## Question

A non-alloyed metal contact to n-InGaAs is represented by a model semiconductor. The barrier is $\phi$ = 0.2 eV. The gap $E_g$ = 0.8 eV, the band-edge mass $m$ = 0.05 $m_e$ and the uniform field $F$ = 0.05 V/nm are assumed parameters, so the numerical results belong to this model.

**Conventions.** The charge $q$ and the field magnitude $F$ are positive, and $\phi$ and $E_g$ are energies. The metal occupies $x<0$. The electron tunnels at the metal Fermi energy $E$ with zero transverse wavevector. The conduction-band edge lies $\phi$ above $E$ at $x=0$ and falls linearly into the semiconductor. The tunnelling factor is $D=e^{-G}$, where $G$ is twice the integral of the decay constant $\kappa$ over the forbidden region, and the WKB prefactor is set to one.

With $\varepsilon$ the depth of $E$ below the local conduction-band edge, the Franz dispersion reads

$$\frac{\hbar^2\kappa^2}{2m}=\varepsilon\left(1-\frac{\varepsilon}{E_g}\right),\qquad 0\le\varepsilon\le E_g .$$

**(a)** Derive $G$ for $s=\phi/E_g\le 1$, and compare it with the parabolic-band value at $s=1$.

**(b)** Find the baseline value of $G$ and its sensitivity to each parameter.

**(c)** Predict the sign and size of the response of $G$ to each change below, first by reasoning and then by calculation. Every change starts from the baseline, and parameters not mentioned keep their values.

1. The field rises to 0.06 V/nm.
2. The mass rises to 0.06 $m_e$.
3. The barrier rises to 0.25 eV.
4. The gap narrows to 0.6 eV.
5. The gap narrows to 0.6 eV, and the mass follows it as $m\propto E_g$.
6. The gap narrows to 0.6 eV, and the barrier stays pinned at the same fraction of the gap.
7. The barrier rises until $\phi=E_g$.

**(d)** After change 3, which field restores the baseline exponent?

## Solution

### (a) The exponent

The depth below the band edge is $\varepsilon(x)=\phi-qFx$. It vanishes at $x=w=\phi/(qF)$, where the forbidden region ends. Since $dx=-d\varepsilon/(qF)$,

$$G=2\int_0^w\kappa\,dx=\frac{2\sqrt{2m}}{\hbar qF}\int_0^\phi\sqrt{\varepsilon\left(1-\frac{\varepsilon}{E_g}\right)}\,d\varepsilon .$$

The substitution $\varepsilon=E_g u$ takes out a factor $E_g^{3/2}$:

$$G=\frac{2\sqrt{2m}\,E_g^{3/2}}{\hbar qF}\int_0^s\sqrt{u(1-u)}\,du .$$

Now set $u=\sin^2\theta$, with upper limit $\theta_s=\arcsin\sqrt s$. The integral becomes

$$\int_0^{\theta_s}2\sin^2\theta\cos^2\theta\,d\theta=\frac{\theta_s}{4}-\frac{\sin4\theta_s}{16}.$$

Because $\sin4\theta_s=4\sin\theta_s\cos\theta_s(1-2\sin^2\theta_s)$, this equals $J(s)/4$ with

$$J(s)=\arcsin\sqrt s-(1-2s)\sqrt{s(1-s)} .$$

The result is

$$\boxed{G=\frac{\sqrt{2m}\,E_g^{3/2}}{2\hbar qF}\,J\!\left(\frac{\phi}{E_g}\right)}$$

**Parabolic comparison.** Dropping $\varepsilon/E_g$ from the dispersion gives

$$G_{\rm par}=\frac{2\sqrt{2m}}{\hbar qF}\int_0^\phi\sqrt\varepsilon\,d\varepsilon=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar qF}.$$

The ratio of the two exponents is

$$f(s)=\frac{G}{G_{\rm par}}=\frac{3J(s)}{8s^{3/2}}=\frac32\int_0^1\sqrt{v(1-sv)}\,dv .$$

The last form follows from $\varepsilon=\phi v$. Its integrand decreases as $s$ increases, so $f$ falls steadily from its limit $f(0)=1$. At $s=1$, $J=\pi/2$ and therefore $f(1)=3\pi/16$, which is 0.589.

### (b) Baseline and sensitivities

The baseline has $s$ = 0.250 and a tunnelling length $w$ = 4 nm. The bracket is $J$ = 0.307, and the exponent is

$G_0$ = 2.52, with $D_0$ = 0.0807.

The parabolic exponent for the same parameters is 2.73, so the ratio is $f$ = 0.921.

For small changes, take the logarithmic derivative of $G$. The prefactor gives $-1$ for the field and $1/2$ for the mass. For the barrier, $J'(s)=4\sqrt{s(1-s)}$ gives

$$\eta=\frac{\partial\ln G}{\partial\ln\phi}=\frac{sJ'(s)}{J(s)}=\frac{4s^{3/2}\sqrt{1-s}}{J(s)} .$$

The gap enters through $E_g^{3/2}$ and through $s$. At fixed $\phi$, a small relative increase of $E_g$ is an equal relative decrease of $s$, so

$$\frac{\partial\ln G}{\partial\ln E_g}=\frac32-\eta .$$

Collecting the terms,

$$\frac{\delta G}{G}=-\frac{\delta F}{F}+\frac12\frac{\delta m}{m}+\eta\,\frac{\delta\phi}{\phi}+\left(\frac32-\eta\right)\frac{\delta E_g}{E_g}.$$

At the baseline, $\eta$ = 1.41 and $3/2-\eta$ = 0.0900. The barrier and gap sensitivities share a fixed total of $3/2$, and here the barrier takes the larger part.

The signs also follow from the dispersion. A higher barrier adds a region with positive $\kappa$, and a wider gap raises $\kappa$ at every $\varepsilon>0$. Both therefore increase $G$ for $0<s<1$.

### (c) Responses to the changes

#### Change 1: stronger field

**Reasoning.** The electron passes through the same range of $\varepsilon$, with the same $\kappa(\varepsilon)$ at each depth. The stronger field compresses this range into a shorter distance. The exponent must fall, in inverse proportion to the field:

$$\frac{G'}{G_0}=\frac{F}{F'} .$$

**Calculation.** The ratio is 0.833, so $G'$ = 2.10. The exponent falls by 16.7 %, and $D$ is multiplied by 1.52.

#### Change 2: heavier mass

**Reasoning.** The tunnelling length $\phi/(qF)$ does not contain the mass. At every depth, $\kappa$ grows as $\sqrt m$, so the exponent rises by the same factor:

$$\frac{G'}{G_0}=\sqrt{\frac{m'}{m}} .$$

**Calculation.** The ratio is 1.10, so $G'$ = 2.76. The exponent rises by 9.54 %, and $D$ is multiplied by 0.786. The relative increase of the mass equals that of the field in change 1, but the response has the opposite sign and a smaller magnitude.

#### Change 3: higher barrier

**Reasoning.** In the integral over $\varepsilon$, the part from $0$ to $\phi$ is unchanged. The higher barrier adds the strip from $\phi$ to $\phi'$:

$$\Delta G=\frac{2}{qF}\int_\phi^{\phi'}\kappa(\varepsilon)\,d\varepsilon>0 .$$

The function $\varepsilon(1-\varepsilon/E_g)$ rises up to mid-gap, and $\phi'$ lies below mid-gap. The values of $\kappa$ at the two ends of the strip therefore bound the increase:

$$\frac{2\kappa(\phi)(\phi'-\phi)}{qF}<\Delta G<\frac{2\kappa(\phi')(\phi'-\phi)}{qF}.$$

The bounds are 0.887 and 0.950. The sensitivity $\eta$, multiplied by the relative barrier change and by $G_0$, gives a first-order estimate of 0.887 for $\Delta G$.

**Calculation.** With $s'$ = 0.312,

$$\frac{G'}{G_0}=\frac{J(s')}{J(s)} .$$

The ratio is 1.37, so $G'$ = 3.44 and $\Delta G$ = 0.920, which lies between the bounds. The exponent rises by 36.6 %, and $D$ is multiplied by 0.398.

#### Change 4: narrower gap, fixed barrier and mass

**Reasoning.** The length $w$ and the range of $\varepsilon$ stay the same. The nearer valence band lowers $\kappa$ at every $\varepsilon>0$, so the exponent falls. At a given depth, $\kappa$ changes by the factor

$$\frac{\kappa'}{\kappa}=\sqrt{\frac{1-\varepsilon/E_g'}{1-\varepsilon/E_g}} .$$

For $E_g'<E_g$ this factor decreases with $\varepsilon$. It tends to 1 where the electron leaves the barrier and reaches its smallest value, 0.943, at the metal interface. The ratio $G'/G_0$ is a weighted average of these factors and must lie between the two values. The response is therefore a reduction of less than 5.72 %.

**Calculation.** With $s'=\phi/E_g'$ = 0.333,

$$\frac{G'}{G_0}=\left(\frac{E_g'}{E_g}\right)^{3/2}\frac{J(s')}{J(s)} .$$

The ratio is 0.969, so $G'$ = 2.44. The exponent falls by 3.06 %, although the gap shrinks by 25 %. The factor $D$ is multiplied by 1.08. The parabolic formula contains no $E_g$ and predicts no response to this change.

#### Change 5: narrower gap, mass proportional to the gap

**Reasoning.** Write $m=cE_g$ with constant $c$. The dispersion becomes

$$\kappa^2=\frac{2c}{\hbar^2}\,\varepsilon(E_g-\varepsilon).$$

The narrower gap now lowers $\kappa$ through the lighter mass as well as through the nearer valence band. The sign is that of change 4, and the magnitude is larger. At depth $\varepsilon$ the factor is

$$\frac{\kappa'}{\kappa}=\sqrt{\frac{E_g'-\varepsilon}{E_g-\varepsilon}} .$$

It decreases from 0.866 in the limit $\varepsilon\to0$ to 0.816 at $\varepsilon=\phi$. These values bound $G'/G_0$.

**Calculation.** The mass becomes 0.0375 $m_e$. Its square root supplies another half power of the gap:

$$\frac{G'}{G_0}=\left(\frac{E_g'}{E_g}\right)^2\frac{J(s')}{J(s)} .$$

The ratio is 0.840, so $G'$ = 2.11. The exponent falls by 16.0 %, and $D$ is multiplied by 1.50.

#### Change 6: narrower gap, barrier pinned at a fixed fraction

**Reasoning.** The fraction $s$ is unchanged, so $J(s)$ is unchanged. The barrier falls in proportion to the gap and shortens the tunnelling length by the same factor. At corresponding points $\varepsilon/E_g$ is equal, and $\kappa$ falls as $\sqrt{E_g}$. Length and decay constant together give

$$\frac{G'}{G_0}=\left(\frac{E_g'}{E_g}\right)^{3/2}.$$

The exponent $3/2$ is the fixed total of the barrier and gap sensitivities found in (b).

**Calculation.** The barrier becomes 0.150 eV. The ratio is 0.650, so $G'$ = 1.64. The exponent falls by 35.0 %, and $D$ is multiplied by 2.42. The reduction is larger than in change 4 because the barrier now falls with the gap.

#### Change 7: barrier equal to the gap

**Reasoning.** The exponent rises because the integration range grows. The parabolic exponent would rise by the factor $(E_g/\phi)^{3/2}$, which is 8. The two-band exponent rises by

$$\frac{G'}{G_0}=\left(\frac{E_g}{\phi}\right)^{3/2}\frac{f(1)}{f(s)} .$$

Since $f$ decreases with $s$, this ratio is smaller than the parabolic one. Since $f(s)<1$, it is larger than $3\pi/16$ times the parabolic one. The response must therefore lie between factors of 4.71 and 8.

**Calculation.** With $J(1)=\pi/2$,

$$\frac{G'}{G_0}=\frac{\pi}{2J(s)} .$$

The ratio is 5.12, so $G'$ = 12.9. The factor $D$ is multiplied by 3.17 × 10⁻⁵. At this end point $\kappa(\phi)=0$, so $\partial G/\partial\phi=2\kappa(\phi)/(qF)$ also vanishes.

The two-band exponent levels off as the barrier approaches the gap, while the parabolic exponent keeps steepening. Both are plotted against $\phi$ with $E_g$ = 0.8 eV, $m$ = 0.05 $m_e$ and $F$ = 0.05 V/nm held fixed, and the vertical line marks the baseline barrier.

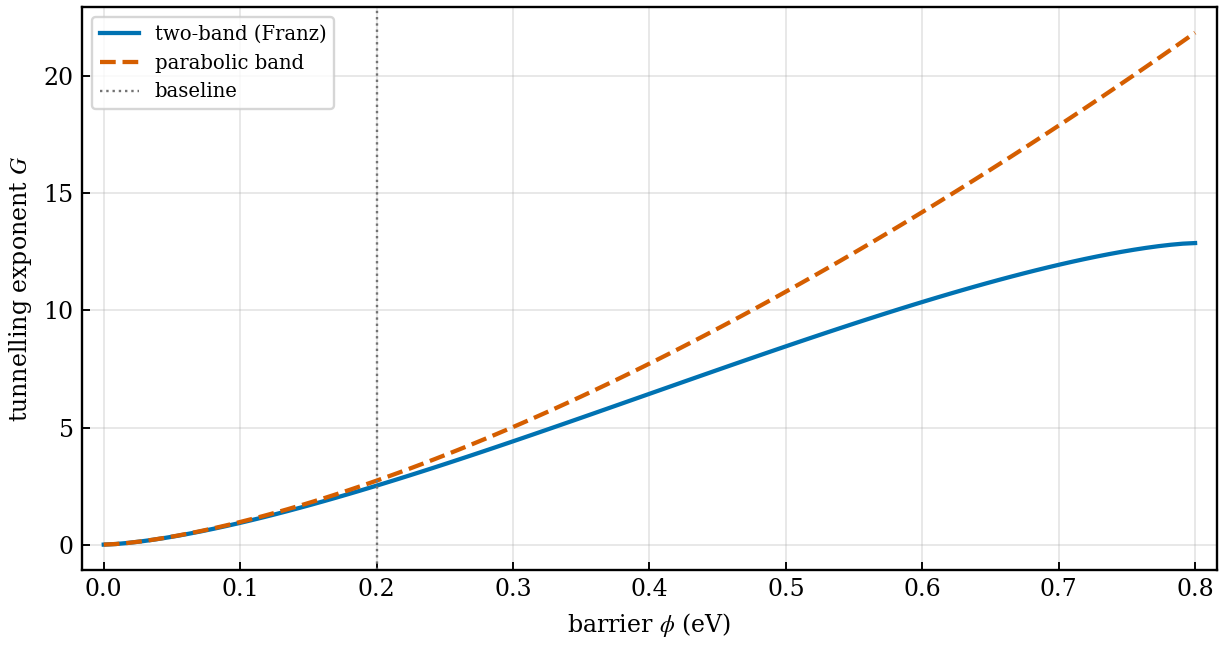

#### Summary of the responses

| Change | $G'$ | $G'/G_0$ | $D'/D_0$ |
|---|---:|---:|---:|
| 1. Stronger field | 2.10 | 0.833 | 1.52 |
| 2. Heavier mass | 2.76 | 1.10 | 0.786 |
| 3. Higher barrier | 3.44 | 1.37 | 0.398 |
| 4. Narrower gap | 2.44 | 0.969 | 1.08 |
| 5. Narrower gap, $m\propto E_g$ | 2.11 | 0.840 | 1.50 |
| 6. Narrower gap, $\phi\propto E_g$ | 1.64 | 0.650 | 2.42 |
| 7. Barrier equal to gap | 12.9 | 5.12 | 3.17 × 10⁻⁵ |

Among these seven changes, change 4 gives the smallest relative change of $G$, and change 7 gives the largest.

### (d) Field that compensates the higher barrier

**Reasoning.** The higher barrier increases $G$, while a stronger field reduces it. The compensating field must therefore exceed the baseline field. Because $G\propto J/F$ at fixed gap and mass, equality of the exponents requires

$$\frac{J(s')}{F^*}=\frac{J(s)}{F},\qquad F^*=F\,\frac{J(s')}{J(s)} .$$

**Calculation.** For $\phi'$ = 0.25 eV, the required field is $F^*$ = 0.0683 V/nm, an increase of 36.6 %. The tunnelling length is then 3.66 nm, compared with 4 nm at the baseline. The shorter path offsets the larger average decay constant and restores $G_0$.